# Apparent activation energy of HF vapour etching with competing water: solution key

## Problem

HF and water vapour adsorb on a model surface of thermal silicon oxide. Each site is empty, holds one HF molecule or holds one water molecule. An etch event needs HF and water on neighbouring sites.

The premises are:

- Adsorption stays in equilibrium with the gas while etching proceeds. Adsorbed molecules do not interact, and no condensed film forms.
- The adsorption constants are $K_i=K_0e^{\beta q_i}$, with $\beta=1/(k_BT)$, $i=\mathrm{H}$ for HF and $i=\mathrm{s}$ for water. The heats $q_i$ are positive, and $K_0$ does not depend on temperature.
- A neighbouring HF–water pair reacts with rate constant $\kappa=\kappa_0e^{-\beta E}$. The barrier $E$ is measured from the adsorbed pair, and $\kappa_0$ does not depend on temperature.
- The apparent activation energy is taken at fixed partial pressures $p_\mathrm{H}$ and $p_\mathrm{s}$:

$$E_\text{app}=-\frac{\partial\ln r}{\partial\beta}=k_BT^2\,\frac{\partial\ln r}{\partial T}.$$

**Tasks.** (a) Solve the smallest model, a single pair of sites. (b) Find its $E_\text{app}$. (c) Compare it with the general rate law $r=k\theta_\mathrm{H}\theta_\mathrm{s}$. (d) State when $E_\text{app}$ is negative. (e) Evaluate the model and find the temperature of the largest rate.

## (a) Two sites, nine states

A site holds at most one molecule, so a reactive pair needs two sites. Let $a=K_\mathrm{H}p_\mathrm{H}$ and $b=K_\mathrm{s}p_\mathrm{s}$. Relative to an empty site, a site with HF has weight $a$ and a site with water has weight $b$. The nine states of the pair fall into six groups:

| Occupation | Number of states | Weight of each | Heat released |
|---|---|---|---|
| both empty | 1 | $1$ | $0$ |
| one HF, one empty | 2 | $a$ | $q_\mathrm{H}$ |
| one water, one empty | 2 | $b$ | $q_\mathrm{s}$ |
| two HF | 1 | $a^2$ | $2q_\mathrm{H}$ |
| two water | 1 | $b^2$ | $2q_\mathrm{s}$ |
| one HF, one water | 2 | $ab$ | $q_\mathrm{H}+q_\mathrm{s}$ |

The weights add up to

$$\Xi=1+2a+2b+a^2+b^2+2ab=(1+a+b)^2.$$

The coverages are

$$\theta_\mathrm{H}=\frac{a}{1+a+b},\qquad \theta_\mathrm{s}=\frac{b}{1+a+b}.$$

Both states in the last row react, so the rate per pair is

$$r=\kappa\,\frac{2ab}{\Xi}=2\kappa\,\theta_\mathrm{H}\theta_\mathrm{s}.$$

This is $r=k\theta_\mathrm{H}\theta_\mathrm{s}$ with $k=2\kappa$. The factor 2 does not depend on temperature, so $k$ has the same activation energy $E$ as $\kappa$.

## (b) Apparent activation energy of the pair

At fixed pressure, $\partial\ln a/\partial\beta=q_\mathrm{H}$ and $\partial\ln b/\partial\beta=q_\mathrm{s}$. Hence

$$E_\text{app}=E-q_\mathrm{H}-q_\mathrm{s}+\frac{\partial\ln\Xi}{\partial\beta}.$$

The last term is the mean heat released by the pair. Summing the table gives

$$\frac{\partial\ln\Xi}{\partial\beta}=\frac{2(aq_\mathrm{H}+bq_\mathrm{s})(1+a+b)}{(1+a+b)^2}=2(q_\mathrm{H}\theta_\mathrm{H}+q_\mathrm{s}\theta_\mathrm{s}).$$

Therefore

$$\boxed{E_\text{app}=E-q_\mathrm{H}(1-2\theta_\mathrm{H})-q_\mathrm{s}(1-2\theta_\mathrm{s})}$$

In terms of levels, let the empty pair with its molecules in the gas lie at zero, and let adsorption lower the level by the heat released. The top of the barrier then lies at $E-q_\mathrm{H}-q_\mathrm{s}$, and the mean level of the pair lies at $-2(q_\mathrm{H}\theta_\mathrm{H}+q_\mathrm{s}\theta_\mathrm{s})$. $E_\text{app}$ is the first minus the second.

## (c) Comparison with the general statement

For a surface with any number of independent, equivalent sites, start from $r=k\theta_\mathrm{H}\theta_\mathrm{s}$ and the Langmuir coverages. Define the mean heat per site, $\bar q=q_\mathrm{H}\theta_\mathrm{H}+q_\mathrm{s}\theta_\mathrm{s}$. Since $\partial\ln(1+a+b)/\partial\beta=\bar q$,

$$\frac{\partial\ln\theta_\mathrm{H}}{\partial\beta}=q_\mathrm{H}-\bar q,\qquad
\frac{\partial\ln\theta_\mathrm{s}}{\partial\beta}=q_\mathrm{s}-\bar q.$$

With $\partial\ln k/\partial\beta=-E$, this gives

$$E_\text{app}=E-q_\mathrm{H}-q_\mathrm{s}+2\bar q,$$

which is the boxed result. The pair reproduces the general law at every coverage because its two sites are occupied independently.

## (d) Sign

When both coverages tend to zero, $\bar q\to0$ and

$$E_\text{app}\to E-q_\mathrm{H}-q_\mathrm{s}.$$

This limit is negative if $q_\mathrm{H}+q_\mathrm{s}>E$. The condition is also necessary for a negative value at any finite coverage, because $2\bar q$ is positive.

A sufficient bound on the coverage follows from $\bar q\le q_\text{max}(\theta_\mathrm{H}+\theta_\mathrm{s})$, where $q_\text{max}$ is the larger heat. If $q_\mathrm{H}+q_\mathrm{s}>E$, then $E_\text{app}<0$ whenever

$$\theta_\mathrm{H}+\theta_\mathrm{s}<\frac{q_\mathrm{H}+q_\mathrm{s}-E}{2q_\text{max}}.$$

## (e) Numbers

The partial pressures are $p_\mathrm{H}=$ 100 Pa and $p_\mathrm{s}=$ 30 Pa. The assumed model parameters are $q_\mathrm{H}=$ 0.40 eV, $q_\mathrm{s}=$ 0.45 eV, $E=$ 0.50 eV and $K_0=$ 4 × 10⁻¹¹ Pa$^{-1}$ for both species. The results below belong to this model.

| $T$ (K) | $\theta_\mathrm{H}$ | $\theta_\mathrm{s}$ | $E_\text{app}$ (eV) |
|---|---|---|---|
| 250 | 0.161 | 0.492 | 0.221 |
| 300 | 0.0197 | 0.0409 | −0.297 |
| 310 | 0.0123 | 0.0239 | −0.319 |

**Low coverage.** The limiting value is $E-q_\mathrm{H}-q_\mathrm{s}=$ −0.350 eV. At 300 K the occupied sites add $2\bar q=$ 0.0526 eV to it. The total coverage is 0.0606, below the sufficient bound of 0.389 from part (d), so the negative sign is guaranteed.

**Effect of heating.** From 300 K to 310 K the rate changes by the factor

$$\frac{r(T_2)}{r(T_1)}=e^{-E(\beta_2-\beta_1)}\,\frac{\theta_\mathrm{H}(T_2)\,\theta_\mathrm{s}(T_2)}{\theta_\mathrm{H}(T_1)\,\theta_\mathrm{s}(T_1)}=$$ 0.680.

The reaction step itself speeds up, but the loss of adsorbed pairs outweighs this gain.

**Largest rate.** Differentiating $E_\text{app}$ once more gives

$$\frac{\partial E_\text{app}}{\partial\beta}=2\left(q_\mathrm{H}^2\theta_\mathrm{H}+q_\mathrm{s}^2\theta_\mathrm{s}-\bar q^{\,2}\right).$$

The bracket is the variance of the heat released at one site. It is positive, because the empty state and both occupied states have nonzero probability. $E_\text{app}$ therefore falls steadily on heating and has at most one zero. The table shows a positive value at 250 K and a negative one at 300 K, so there is one zero, and the rate has its maximum there. The condition is

$$2(q_\mathrm{H}\theta_\mathrm{H}+q_\mathrm{s}\theta_\mathrm{s})=q_\mathrm{H}+q_\mathrm{s}-E.$$

Its numerical solution is $T_\text{max}=$ 263.4 K, with $\theta_\mathrm{H}=$ 0.108 and $\theta_\mathrm{s}=$ 0.293. Below this temperature heating raises the etch rate of the model; above it heating lowers the rate.

The single zero of $E_\text{app}$, which locates the largest rate, is seen when $E_\text{app}$ is plotted against temperature at fixed $p_\mathrm{H}=$ 100 Pa and $p_\mathrm{s}=$ 30 Pa, with the heats, $E$ and $K_0$ assumed above. The curve falls steadily and crosses zero at $T_\text{max}$. On further heating it approaches the low-coverage limit $E-q_\mathrm{H}-q_\mathrm{s}=$ −0.350 eV from above.

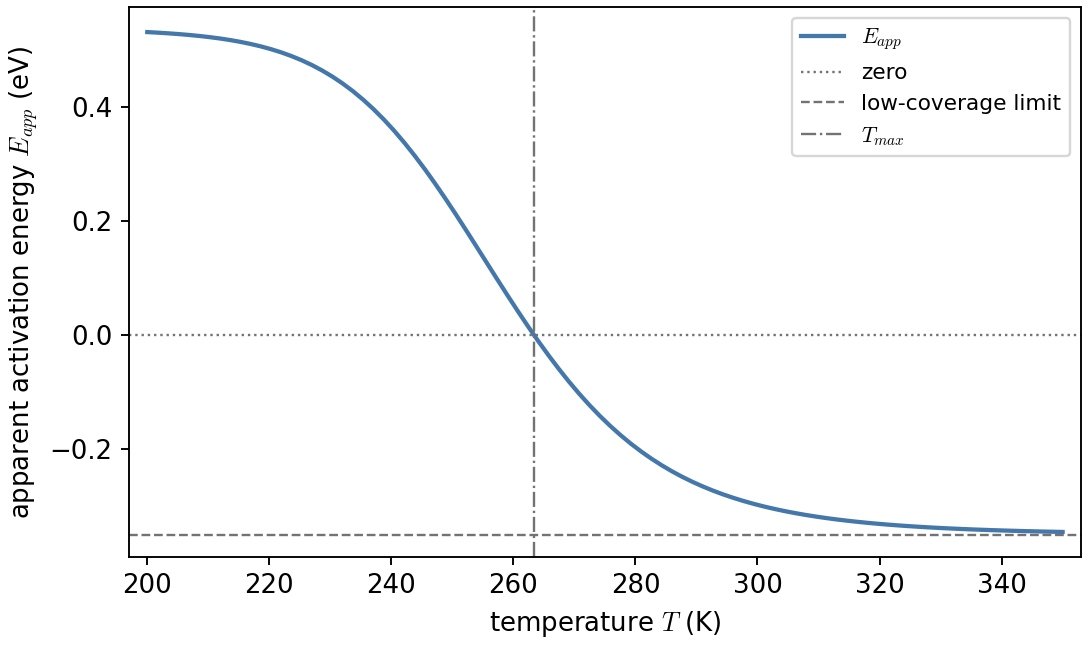

